# How dilute must the copper be for a one-per-cent reading?

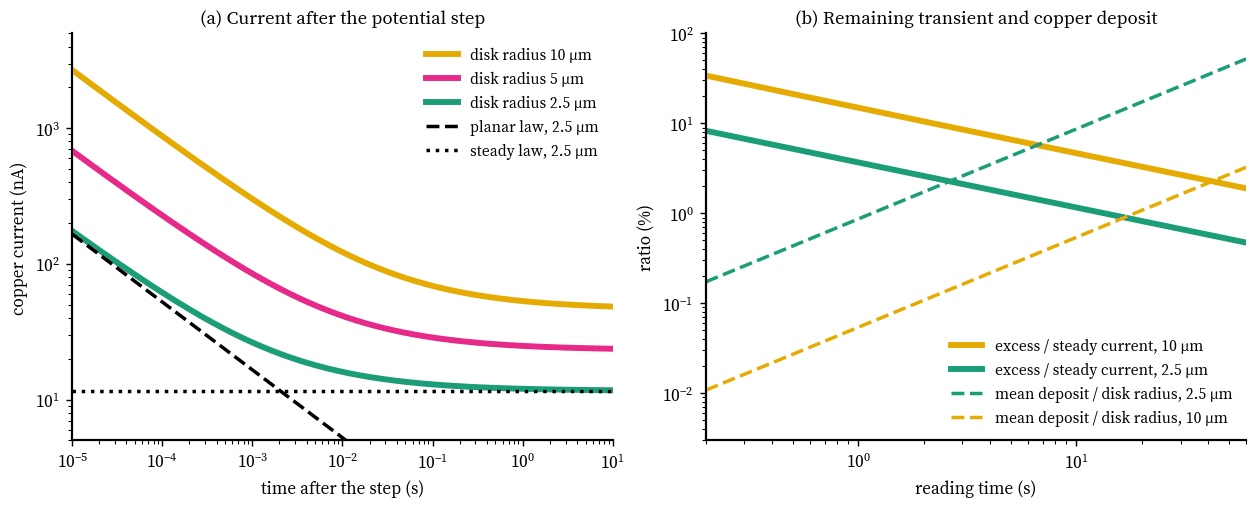

A small metal disk, set flush in glass, can measure dissolved copper. A potential step makes every copper ion that reaches the disk deposit there. The current then falls towards a plateau proportional to concentration. Reading early leaves part of the transient in the signal; reading late lets the deposit change the electrode being used as a ruler.

The curves come from formulas for diffusion to an ideal flat disk in still solution, with 10 mM Cu²⁺ in excess acid. Panel (b) puts the two costs of a reading side by side. The solid lines give the current still above its plateau, as a fraction of the plateau. The dashed lines give the mean deposit thickness as a fraction of the disk radius.

Suppose we want both ratios to be 1% on the 2.5 µm disk. What copper concentration would allow it, and how much current would be left to measure?

## Three readings

Start with the solid teal line in panel (b) and follow it down to 1%. It gets there at $t = 13.5 \pm 1$ s. This time also holds for other copper concentrations: dilution lowers the transient and the plateau by the same factor, so their ratio stays put.

Now go straight up from that point to the dashed teal line. It stands at about 12%, with an uncertainty of 1 percentage point from the vertical scale. The line is proportional to time, so the 7% uncertainty in $t$ adds another 0.9 points. Combined in quadrature, these give $12 \pm 1.3$%.

At a fixed time, the deposit thickness is proportional to the copper concentration $c$. To bring 12% down to 1%, the solution must be twelve times more dilute:

$$
c = 10\ \text{mM}\times\frac{1}{12} = 0.83 \pm 0.09\ \text{mM}.
$$

The third reading is the dotted plateau in panel (a), at about 12 nA. Divided by the same twelve, it leaves a signal of about 1.0 nA. With 5% for reading the plateau and 11% for the dilution factor, the uncertainty is about 0.1 nA.

The 1% deposit target concerns thickness, not current error. For a 5 µm disk, treating a deposit of 2.2% of the radius as a uniform slab raises the calculated current by about 4%. A 1% deposit therefore suggests a current error nearer 2%, and real deposits grow unevenly.

## What each setting controls

Let $e$ be the excess ratio, $d$ the deposit ratio, $a$ the disk radius and $D$ the diffusion coefficient. Over the times in panel (b), to a good approximation,

$$
e \propto \frac{a}{\sqrt{Dt}}, \qquad d \propto \frac{c\,Dt}{a^2}.
$$

Multiply $e^2$ by $d$, and radius, time and diffusion coefficient all cancel:

$$
e^2 d \propto c.
$$

Reading time therefore trades one ratio against the other, while the concentration sets the terms of the trade. The radius sets the clock. To see this, find where the two teal lines cross, then where the two yellow lines cross, and compare the heights. The crossings lie far apart in time, by the factor of 16 expected from $t \propto a^2$ for a fourfold change in radius.

Their height also provides a second route to the concentration. Call it $h$, in per cent. At a crossing $e=d$, so the common value varies as $c^{1/3}$, and the 1% target requires

$$
c = 10\ \text{mM}\times\left(\frac{1}{h}\right)^3.
$$

Put in your own reading of $h$ and compare the result with 0.83 mM. The cube makes this route sensitive: a 4% error in $h$ becomes about 12% in $c$.

The same cube sets the price of a stricter target. Halving both ratios requires one eighth of the concentration, and hence one eighth of the plateau current. It also takes four times as long, because the excess falls only as $t^{-1/2}$.

The choice of disk still matters in a real cell. At 0.83 mM, the 10 µm disk could meet the same 1% targets, but only after $16\times13.5 = 216$ s. By then the diffusion length $\sqrt{Dt}$, with $D=6.0\times10^{-10}$ m²/s, is about 360 µm. Natural convection, represented by a layer about 200 µm thick, would already have replaced the still-solution transient. For the 2.5 µm disk at 13.5 s, the diffusion length is only 90 µm. The smaller disk gives less current, but finishes while the solution can still be treated as still.

Dilution also exposes the signal to dissolved oxygen. In an unpurged solution, oxygen reduced at its own diffusion limit would add about 17% to the copper current at 10 mM. Its current stays the same when only the copper is diluted, so at 0.83 mM it would be about twice the copper current. At this setting, removing oxygen or measuring its background separately decides whether the 1.0 nA signal can be used.